EQUIVALENT ROOM-TEMPERATURE PUMPING TIME OF A WALL BAKE
Margin comments, as a chain of problems with solutions

The lines under comment

A chamber wall holds molecules on sites of desorption energy E with a common attempt time τ₀. A bake at wall temperature Tb for a time tb clears the sites up to

  E* = k Tb ln(tb/τ₀)   (1)

Without readsorption, it is equivalent to pumping with the wall at T for

  t_eq = τ₀ (tb/τ₀)^(Tb/T)   (2)

Conventions. k is the Boltzmann constant, E is an energy per molecule, temperatures are absolute, and ln is the natural logarithm. Tb, tb and t_eq are single symbols. Tb > T and tb > τ₀ hold throughout, and r = Tb/T.

Premises. Sites are independent, each molecule desorbs in a first-order step, and τ₀ does not depend on temperature. Each desorbed molecule is pumped away and returns to no site.

Numbers. The wall of a load lock is held at Tb = 380 K for tb = 600 s. Room temperature is T = 295 K. The attempt time is assumed to be τ₀ = 10⁻¹³ s. Every number below belongs to this model.

COMMENT 1, on "first-order": what a temperature history does to one kind of site

Problem. A molecule on a site of energy E has the mean stay τ(E,T) = τ₀ exp(E/kT). Find the fraction θ of such sites still occupied after an arbitrary wall temperature history, starting from θ = 1.

Solution. First order means that the loss rate is proportional to what is left:

  dθ/dt = −θ/τ(E,T(t))

Division by θ and integration give

  θ = exp(−a),  a = ∫ dt/τ(E,T(t))

Call a the exposure of the site. It is a sum over the time intervals of the history, so exposures from successive stages add and their order does not matter.

At constant temperature a = t/τ. The probability density of leaving at time t is then exp(−t/τ)/τ, and its mean is

  ∫₀^∞ t exp(−t/τ) dt/τ = τ

This confirms that τ is the mean stay. After a time equal to τ the exposure is 1, and the fraction 1/e = 0.368 is still occupied.

COMMENT 2, on "clears the sites up to E": where the edge lies and how wide it is

Problem. Call a site cleared when its exposure is at least 1. Derive (1), then find the energy interval over which the occupied fraction after the bake rises from 1/10 to 9/10.

Solution. During the bake a site receives the exposure

  u = tb/τ(E,Tb) = (tb/τ₀) exp(−E/kTb)

This falls as E rises, so the cleared sites are those below the energy at which u = 1. Taking the logarithm of (tb/τ₀) exp(−E*/kTb) = 1 gives (1).

Elimination of tb/τ₀ in favour of E* turns the exposure and the occupied fraction into

  u = exp[(E* − E)/kTb]
  θ = exp{−exp[(E* − E)/kTb]}

The edge therefore has a shape that depends on (E − E*)/kTb alone. A fraction 1/10 requires u = ln 10, and a fraction 9/10 requires u = ln(10/9). Since E = E* − kTb ln u, the interval between them is

  ΔE = kTb ln[ln 10 / ln(10/9)]

For the load lock wall, E* = 1.19 eV and ΔE = 0.101 eV. "Cleared up to E*" thus names the position of a smooth edge whose width is proportional to Tb.

COMMENT 3, on "equivalent": why the site energy drops out of the formula

Problem. Find the pumping time at T that puts the edge at the same energy E*. Then explain how (2) can contain no energy, although the speed-up of desorption by heating depends on E.

Solution. Relation (1) was derived for any constant temperature. Pumping at T for t_eq puts the edge at kT ln(t_eq/τ₀). Setting the two edges equal gives

  T ln(t_eq/τ₀) = Tb ln(tb/τ₀)
  ln(t_eq/τ₀) = r ln(tb/τ₀)

Exponentiation gives (2). For r = 1 it returns t_eq = tb, as it must.

Now start from one chosen energy E. The time at T that gives this site the exposure it received in the bake is

  t(E) = tb τ(E,T)/τ(E,Tb) = tb exp[(E/k)(1/T − 1/Tb)]

This does depend on E. At E = E* the exponent becomes

  (E*/k)(1/T − 1/Tb) = (r − 1) ln(tb/τ₀)

so that t(E*) = tb (tb/τ₀)^(r−1) = τ₀ (tb/τ₀)^r, which is (2) again. The energy has not vanished: the bake itself has selected it, through tb, Tb and τ₀.

A different energy gives a different time. For an assumed site energy of 1.0 eV, the equal-exposure time is 46.0 days, while for the edge it is 244 days. Formula (2) is the conversion for the sites at the edge.

COMMENT 4, on "equivalent" once more: do the two treatments leave the same wall?

Problem. Compare the occupied fractions after the bake and after pumping at T for t_eq, for sites away from E*. Then replace the criterion "exposure 1" by "exposure L", which leaves the fraction exp(−L), and find the new equivalent time.

Solution. Pumping at T for t_eq gives a site the exposure

  t_eq/τ(E,T) = (tb/τ₀)^r exp(−E/kT) = [(tb/τ₀) exp(−E/kTb)]^r = u^r

The second step uses 1/T = r/Tb. The occupied fractions are therefore

  after the bake: exp(−u)
  after pumping: exp(−u^r)

With r > 1 and u > 0 they agree at u = 1 and nowhere else. Below the edge u > 1, hence u^r > u, and pumping leaves fewer molecules. Above the edge u < 1, hence u^r < u, and the bake leaves fewer. The colder treatment has the sharper edge, in accord with a width proportional to temperature.

The occupied fraction left by the bake is compared with that left by pumping for t_eq, as a function of the site energy E, for Tb = 380 K, tb = 600 s, T = 295 K and τ₀ = 10⁻¹³ s. The curves cross at E*, where both fractions are 1/e, and the pumping curve rises more steeply there.

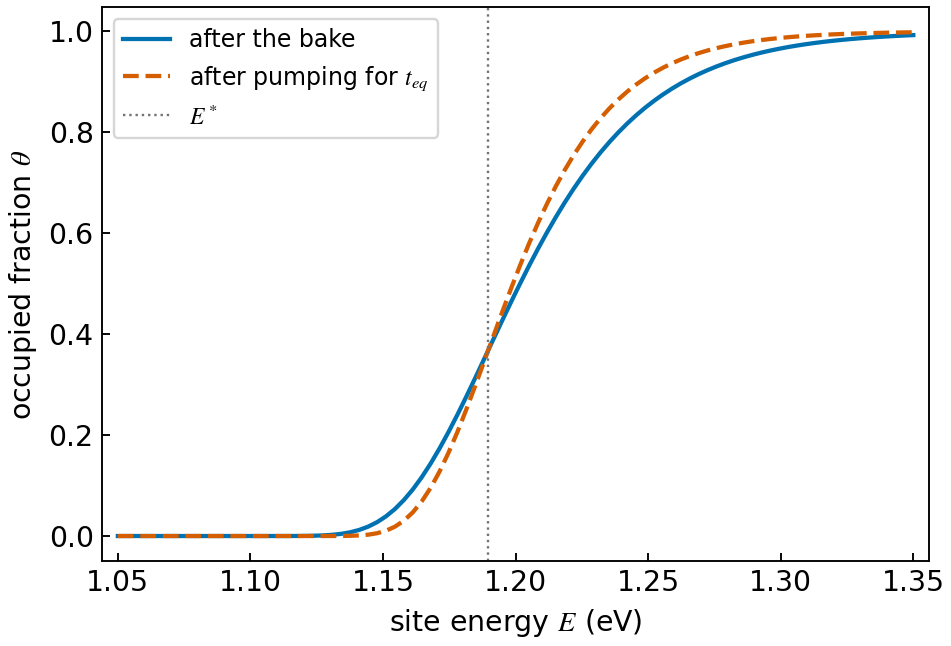

For the stricter criterion, take the site that received u = L in the bake. Pumping for a time t gives it the exposure (t/t_eq) L^r, because exposure at constant temperature is proportional to time. Setting this equal to L gives

  t_L = t_eq L^(1−r)

For L > 1 this is shorter than t_eq. If the criterion is that 1/100 of the molecules remain, L = ln 100 and t_L/t_eq = 0.644 for the load lock wall. The edge energy also moves, to E* − kTb ln L. An equivalent time needs its clearing criterion stated beside it.

COMMENT 5, on what a gauge would respond to: the outgassing rate after the bake

Problem. Let the wall start with g filled sites per unit area and unit energy, with g constant over a range that extends far to both sides of E*, so that integrals over u may run from 0 to ∞. The baked wall is cooled to T at once. Compare its outgassing rate with that of a wall pumped at T for t_eq. Compare also the numbers of molecules left.

Solution. First take pumping at T for any time t. The rate per unit area is

  Q_p(t) = ∫ g exp(−t/τ) dE/τ,  τ = τ(E,T)

Put v = t/τ. Then dE = −kT dv/v, and reversing the limits absorbs the sign:

  Q_p(t) = (g kT/t) ∫₀^∞ exp(−v) dv = g kT/t

For the baked wall the occupied fraction is exp(−u), while the desorption rate at T is 1/τ(E,T) = u^r/t_eq by Comment 4. With dE = −kTb du/u,

  Q_b = (g kTb/t_eq) ∫₀^∞ u^(r−1) exp(−u) du = g kTb Γ(r)/t_eq

Here Γ is the gamma function. Since Tb = rT and rΓ(r) = Γ(1+r),

  Q_b/Q_p(t_eq) = Γ(1+r)

The gamma function is strictly convex for positive argument and equals 1 at both 1 and 2. It therefore exceeds 1 beyond 2, and the freshly cooled wall outgasses faster than the pumped one. The pumping time that matches its rate follows from g kT/t = Q_b:

  t_rate = t_eq/Γ(1+r)

The difference in the number of molecules left per unit area is

  N_b − N_p = g kTb ∫₀^∞ [exp(−u) − exp(−u^r)] du/u

Cut both terms off at a small lower limit ε. The first gives −γ − ln ε, where γ is Euler's constant, with corrections that vanish with ε. In the second, the substitution v = u^r gives (1/r)(−γ − r ln ε) = −γ/r − ln ε. The logarithms cancel, and

  N_b − N_p = −γ g kTb (1 − 1/r) = −γ g k(Tb − T)

The baked wall holds fewer molecules, yet it outgasses faster at first. Comment 4 resolves the apparent conflict: the bake leaves more molecules below the edge, where stays are short, and fewer above it, where stays are long.

For the load lock wall Γ(1+r) = 1.158. Integrating numerically over an assumed finite range of energies, from 0.7 eV to 1.7 eV, gives the ratio 1.158.

COMMENT 6, on "for a time tb": does lamp heating and cooling count?

Problem. The wall is heated from T to Tb at a constant rate β, held for tb, and cooled back to T at the same rate. Bound the amount by which the two ramps raise the equivalent time.

Solution. Express the exposure from one ramp as an extra time at Tb, by multiplying it by τ(E,Tb):

  δ(E) = (1/β) ∫ exp[−(E/k)(1/T′ − 1/Tb)] dT′, from T to Tb

For T′ ≤ Tb,

  1/T′ − 1/Tb = (Tb − T′)/(T′Tb) ≥ (Tb − T′)/Tb²

Insert this bound and extend the lower limit to −∞, which adds a positive amount. The integral of the remaining exponential gives

  δ(E) ≤ kTb²/(βE)

Extra exposure can move the edge upward but not downward, so the new edge energy E′ satisfies E′ ≥ E*. Hence

  δ(E′) ≤ δ_max = kTb²/(βE*) = Tb/[β ln(tb/τ₀)]

At the new edge the total exposure is 1, so τ(E′,Tb) = tb + 2δ(E′) ≤ tb + 2δ_max. The equivalent time is τ(E′,T) = τ₀ [τ(E′,Tb)/τ₀]^r. Dividing by (2) gives

  t_eq(with ramps)/t_eq ≤ (1 + 2δ_max/tb)^r

At an assumed ramp rate of 1 K/s, δ_max = 10.5 s. The integral evaluated at E* is 9.93 s. One ramp lasts 85 s, so it counts for less than its duration: desorption from the edge sites is concentrated near its hot end.

COMMENT 7, on using the result: the lamp-heated load lock wall

Problem. For the hold at 380 K for 600 s, find the cleared energy and the equivalent pumping time at 295 K. Then find how the answer responds to τ₀, to the ramps, to the bake temperature and to further pumping after the bake.

Solution. The two dimensionless numbers that enter are

  ln(tb/τ₀) = 36.33
  r = Tb/T = 1.288

From (1), the edge lies at

  E* = kTb ln(tb/τ₀) = 1.19 eV

From (2), the equivalent pumping time is

  t_eq = τ₀ (tb/τ₀)^r = 2.11 × 10⁷ s = 244 days

Attempt time. Multiplying τ₀ by c multiplies t_eq by c^(1−r), since τ₀ enters (2) with the total power 1 − r. With an assumed alternative value τ₀ = 10⁻¹² s, the time becomes 126 days. A longer attempt time lowers both the edge energy and the equivalent time.

Outgassing rate. On the flat energy distribution of Comment 5, the rate immediately after cooling equals that of a wall pumped at T for t_eq/Γ(1+r) = 211 days.

Ramps. With the ramp rate of Comment 6, heating and cooling multiply t_eq by at most 1.045.

Bake temperature. In (2), Tb appears linearly in the exponent. Raising it by

  ΔT = T/ln(tb/τ₀) = 8.12 K

multiplies t_eq by e. To gain the same factor at fixed Tb, the hold must be lengthened by the factor e^(1/r) = 2.17, because t_eq is proportional to tb^r.

Further pumping. Exposures add, so pumping at T for a time s after the bake brings the exposure at E* to 1 + s/t_eq. One day adds 0.00409 to the 1 already received.

The result to write beside (2) is therefore: a hold at 380 K for 600 s corresponds to 244 days of pumping at 295 K, for first-order sites at the edge energy 1.19 eV, with the assumed τ₀ = 10⁻¹³ s and no readsorption.